QUESTION: Where does the thermal barrier in multiphonon capture come from?

I describe electron capture at the carbon vacancy in 4H-SiC with a configuration-coordinate model. One parabola stands for the empty defect plus an electron at the conduction-band edge, the other for the defect with the electron bound. Both have the same curvature. The thermal level depth is E₀, the phonon energy is ħω and the relaxation energy is Sħω. At high temperature the capture cross-section should be activated with the barrier

E_b = (E₀ − Sħω)² / (4Sħω).

How is this derived? Can it also be obtained without speaking of a crossing point? And what does each derivation take for granted?

ANSWER

The barrier is the lattice energy needed to bring the two electronic states to the same energy. It also follows from phonon statistics alone, with no crossing point in the argument. Below are a classical derivation (route A) and a quantum one (route B). They give the same exponent and the same prefactor.

1. MODEL AND CONVENTIONS

Let Q be a mass-weighted lattice coordinate, so that the kinetic energy is ½(dQ/dt)². The two potential energies are

U_i(Q) = E₀ + ½ω²Q²  (defect empty, electron at the band edge)
U_f(Q) = ½ω²(Q − Q₀)²  (electron bound), with Q₀ > 0.

E₀ > 0 is the difference between the two minima. Because the frequencies are equal, the zero-point energies and the vibrational free energies cancel in this difference. E₀ is therefore the thermal level depth, with electronic degeneracy counted separately.

The relaxation energy is

Λ = ½ω²Q₀² = Sħω, which gives ω²Q₀² = 2Λ.

A constant matrix element V couples the two electronic states. The free electron is normalised in a volume Ω, so |V|² is proportional to 1/Ω, and K = Ω|V|² is taken to be independent of temperature. W is the capture rate for one electron in Ω and one empty defect. The cross-section is defined by

σ = ΩW/⟨v⟩, with ⟨v⟩ = √(8kT/(πm*)),

where k is the Boltzmann constant and m* is the effective mass of an isotropic, nondegenerate band.

Both routes will lead to

W = (2π/ħ)|V|² G, with G = exp(−E_b/kT) / √(4πΛkT).  (1)

2. ROUTE A: CLASSICAL LATTICE PASSING THROUGH THE CROSSING

Step A1: find the crossing. The energy difference is

Δ(Q) = U_i − U_f = E₀ − Λ + ω²Q₀Q.

The quadratic terms cancel because the curvatures are equal, so Δ has one zero:

Q* = (Λ − E₀)/(ω²Q₀).

For E₀ > Λ this lies at negative Q, on the side away from the bound-state minimum. For E₀ < Λ it lies at positive Q. The height of the crossing above the minimum of U_i is

½ω²Q*² = (E₀ − Λ)²/(2ω²Q₀²) = (E₀ − Λ)²/(4Λ) = E_b.

This is the barrier. It remains to show that the rate contains the corresponding Boltzmann factor, and to find what multiplies it.

Step A2: count the passages. Let u = dQ/dt. While the defect is empty, the classical thermal distribution is

f(Q,u) = (ω/(2πkT)) exp[−(u² + ω²Q²)/(2kT)].

The number of passages through Q* per unit time, with velocity between u and u + du, is |u| f(Q*,u) du.

Step A3: find the capture probability per passage. Put t = 0 at the crossing and take Q = Q* + ut during the passage. Then Δ = ω²Q₀ut. With the electron initially free, the first-order amplitude for the bound state has the squared modulus

p(u) = (|V|²/ħ²) |∫ exp(−iat²/2) dt|², with a = ω²Q₀u/ħ,

where t runs from −∞ to ∞. To evaluate the integral, insert a factor exp(−ηt²/2) with η > 0. The Gaussian integral is √(2π/(η + ia)), and its squared modulus tends to 2π/|a| as η → 0. Hence

p(u) = 2π|V|² / (ħω²Q₀|u|).

Step A4: add up the passages. The |u| in the flux cancels the 1/|u| in the probability:

W = ∫ |u| p(u) f(Q*,u) du = [2π|V|²/(ħω²Q₀)] ∫ f(Q*,u) du.

The velocity integral is

∫ f(Q*,u) du = [ω/√(2πkT)] exp(−E_b/kT).

Therefore

W = (2π/ħ)|V|² exp(−E_b/kT) / [ωQ₀√(2πkT)].

Since ωQ₀ = √(2Λ), the denominator is √(4πΛkT), and this is equation (1).

The cancellation of |u| raises a question about slow passages. The first-order p(u) exceeds 1 for |u| < u_c = 2π|V|²/(ħω²Q₀). These velocities supply a fraction erf(u_c/√(2kT)) of the integral. That fraction tends to zero with |V|², so W is the leading term in |V|².

3. ROUTE B: COUNTING PHONONS

This route uses neither a trajectory nor a crossing point. It asks how probable it is that the lattice takes up the energy E₀ when the electron changes state.

Step B1: write the rate as a phonon probability. Let a be the lowering operator of the oscillator centred at Q = 0, and let

D = exp[√S(a† − a)].

Since Q = √(ħ/(2ω)) (a + a†), the operator D shifts an oscillator state by 2√S √(ħ/(2ω)). Setting this equal to Q₀ gives ½ω²Q₀² = Sħω, as required. The final oscillator states are thus D|n⟩. For an initial state |m⟩ with thermal weight w_m, Fermi's golden rule gives

W = (2π/ħ)|V|² Σ_m w_m Σ_n |⟨m|D|n⟩|² δ(E₀ + (m − n)ħω).

Define the probability that p phonons are created on balance:

P_p = Σ_m w_m |⟨m|D|m+p⟩|².

Terms with m + p < 0 are absent. Take E₀ = pħω with integer p, and let each line be spread uniformly over an energy interval ħω centred on it. The delta function then becomes a density 1/ħω, and

W = (2π/ħ)|V|² P_p/ħω.

Step B2: sum over the oscillator states. The generating function of the P_p is

φ(θ) = Σ_p P_p exp(ipθ) = ⟨exp(−iθa†a) D exp(iθa†a) D†⟩,

where the brackets are a thermal average over the initial oscillator. Inserting a complete set of states |n⟩ between the second exponential and D† reproduces the double sum.

The two phase operators turn a into a exp(iθ) and a† into a† exp(−iθ). The average therefore contains a product of two displacement operators, with displacements √S exp(−iθ) and −√S. For operators A and B whose commutator is a number,

exp(A) exp(B) = exp(A + B) exp([A,B]/2).

Here [A,B] = −S exp(−iθ) + S exp(iθ) = 2iS sin θ. The product is thus exp(iS sin θ) times one displacement operator with displacement γ, where

|γ|² = S|exp(−iθ) − 1|² = 2S(1 − cos θ).

A thermal oscillator state is Gaussian, so the average of the exponential of C = γa† − γ*a is exp(⟨C²⟩/2). With n̄ = 1/(exp(ħω/kT) − 1),

⟨C²⟩ = −|γ|²⟨a†a + aa†⟩ = −|γ|²(2n̄ + 1).

The result is

φ(θ) = exp[iS sin θ − S(2n̄ + 1)(1 − cos θ)].  (2)

Inverting the Fourier series gives

P_p = (1/π) ∫₀^π exp[−S(2n̄ + 1)(1 − cos θ)] cos(S sin θ − pθ) dθ.  (3)

No high-temperature limit has been taken up to this point.

Step B3: take the high-temperature limit. Let kT/ħω → ∞ while E₀/kT and Λ/kT stay fixed. Equivalently, hold E₀, Λ and T fixed and let ħω → 0 through values for which E₀/ħω is an integer. Both S = Λ/ħω and p = E₀/ħω then grow.

Substitute θ = ħωs in the inverse Fourier integral:

P_p/ħω = (1/2π) ∫ φ(ħωs) exp(−iE₀s) ds, over |s| < π/ħω.

The two parts of the exponent in (2) have the limits

S sin(ħωs) → Λs,
S(2n̄ + 1)(1 − cos ħωs) → (Λ/ħω)(2kT/ħω)(ħωs)²/2 = ΛkTs².

The second line uses 2n̄ + 1 = coth(ħω/2kT), which behaves as 2kT/ħω in this limit.

The limit may be taken under the integral for the following reason. For |θ| ≤ π one has 1 − cos θ ≥ 2θ²/π². Since y coth y ≥ 1, one also has

S(2n̄ + 1)(ħω)² = Λħω coth(ħω/2kT) ≥ 2ΛkT.

Thus |φ(ħωs)| ≤ exp(−4ΛkTs²/π²) throughout the integration range. This bound is integrable and does not depend on ħω, so dominated convergence applies.

Step B4: do the Gaussian integral.

P_p/ħω → (1/2π) ∫ exp[i(Λ − E₀)s − ΛkTs²] ds
= exp[−(E₀ − Λ)²/(4ΛkT)] / √(4πΛkT) = G.

Multiplying by (2π/ħ)|V|² gives equation (1) again.

Route B gives the barrier a statistical meaning. In the limit, the energy taken up by the lattice has a normal distribution with mean Λ and variance 2ΛkT. Capture requires the value E₀. The exponent is the squared deviation divided by twice the variance, (E₀ − Λ)²/(4ΛkT), and this equals E_b/kT.

4. FROM THE RATE TO THE CROSS-SECTION

Insert (1) into σ = ΩW/⟨v⟩. The mean velocity contributes one factor √T to the denominator and G contributes another:

σ = [πK/(ħkT)] √(m*/(8Λ)) exp(−E_b/kT).

So E_b is the slope of ln(Tσ) against −1/kT. If ln σ is plotted instead, the local slope is

−d ln σ/d(1/kT) = E_b − kT.

The same barrier enters thermal emission. By detailed balance, the emission rate e_n is proportional to σ⟨v⟩N_c exp(−E₀/kT), where the effective density of states N_c is proportional to T^(3/2). With E₀ and the degeneracy factor independent of temperature, e_n is proportional to T exp[−(E₀ + E_b)/kT], and

E₀ + E_b = (E₀ + Λ)²/(4Λ).

This is the height of the crossing seen from the bound-state minimum. A plot of ln(e_n/T²) has the local activation energy E₀ + E_b − kT.

5. NUMBERS FOR A MODEL OF THE CARBON VACANCY

Take an assumed depth E₀ = 0.6 eV, an assumed phonon energy ħω = 40 meV and an assumed Huang–Rhys factor S = 6. The depth is smaller than the compiled 4H-SiC band gap of 3.26 eV (Deguchi 2016), so the level lies in the gap. The results below belong to this model.

Λ = 0.240 eV
E_b = 0.135 eV
E₀ + E_b = 0.735 eV
p = E₀/ħω = 15

At 600 K the local slope of ln σ is E_b − kT = 0.0833 eV.

Equation (3) holds at finite ħω, so it can be set against G. Both densities are in 1/eV:

T = 300 K: P_p/ħω = 0.0670, G = 0.0193, ratio 3.47
T = 600 K: P_p/ħω = 0.217, G = 0.186, ratio 1.17
T = 1200 K: P_p/ħω = 0.485, G = 0.485, ratio 0.999

The ratio falls from line to line. At 300 K the phonon sum exceeds the activated formula, so in this model a barrier computed from (1) goes with too small a rate there.

The phonon sum flattens on cooling, while the activated formula keeps falling. The figure shows P_p/ħω from (3) and G on a logarithmic scale against inverse temperature, with E₀ = 0.6 eV, ħω = 40 meV and S = 6 held fixed. Towards high temperature the two curves run together.

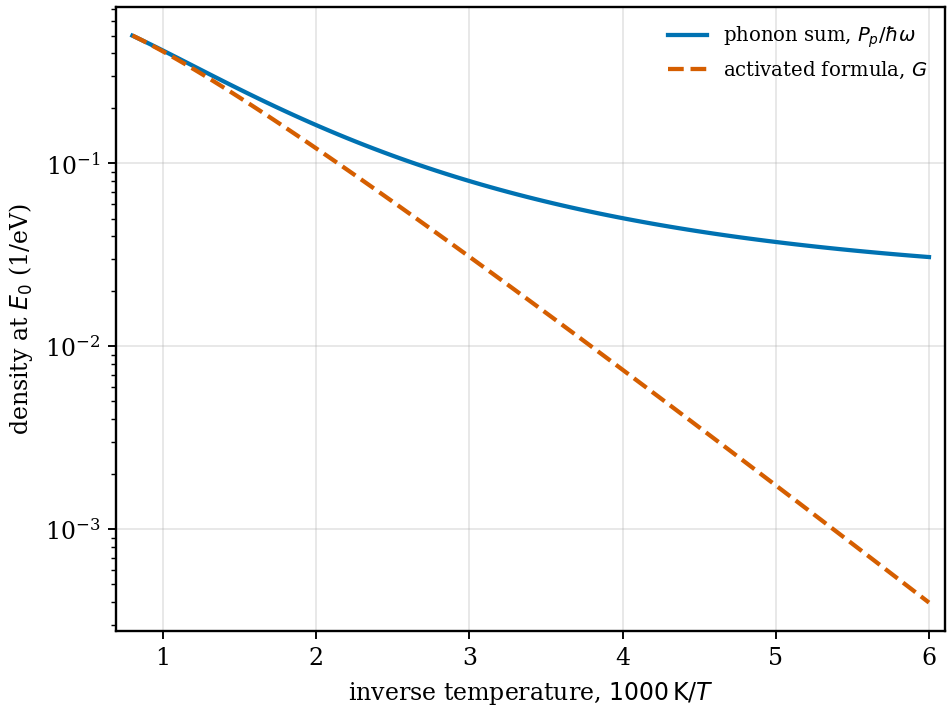

To test the limit itself, keep E₀, Λ and T = 600 K, and lower the phonon energy to an assumed 1 meV. S and p grow in proportion, and the ratio becomes 1.000.

6. GOING BACKWARDS FROM E_b TO Λ

If E₀ and E_b are known, the barrier formula is a quadratic equation for the relaxation energy:

Λ² − (2E₀ + 4E_b)Λ + E₀² = 0,
Λ± = E₀ + 2E_b ± 2√[E_b(E₀ + E_b)].

The product of the roots is E₀². For E_b > 0 one root therefore lies below E₀ and the other above it. The model values give 0.240 eV and 1.50 eV. The first is the Λ put in; the second gives the same barrier with the crossing between the two minima. Thus E₀ and E_b alone do not determine the relaxation energy. The roots coincide for E_b = 0, where Λ = E₀ and the crossing sits at the minimum of U_i.

7. WHAT EACH ROUTE ASSUMES

Both routes assume:

• One harmonic coordinate, with the same frequency in both charge states.
• A lattice in thermal equilibrium before capture.
• A coupling V that does not depend on Q, treated to lowest order in |V|².
• An electron at the band edge: its kinetic energy is left out of the energy balance.
• K, m* and E₀ independent of temperature. This is needed for the temperature dependence of σ in section 4. A temperature-dependent K would multiply σ by its own factor.

Route A assumes in addition:

• Classical lattice motion, with a Boltzmann distribution in Q and u.
• A constant velocity during each passage through the crossing.
• No phase memory between passages, so that probabilities are added and not amplitudes.

Route A puts the classical limit in at the start. It has no phonon number, and S enters through the product Λ = Sħω.

Route B assumes in addition:

• The golden rule, with the discrete phonon lines spread over an interval ħω.
• An integer E₀/ħω, so that the energy balance falls on the centre of a line.
• The limit kT/ħω → ∞ at fixed E₀/kT and Λ/kT, taken in the last two steps.

Route B needs no constant velocity and no crossing point. Its intermediate result (3) keeps the quantised lattice, and the activated form appears when the limit is taken.

The two routes share the parabolas and the coupling V. They differ in how the lattice is treated: A follows a classical coordinate to the place where Δ = 0, while B finds the probability that the oscillator takes up E₀. Under the assumptions listed, both give

E_b = (E₀ − Sħω)² / (4Sħω).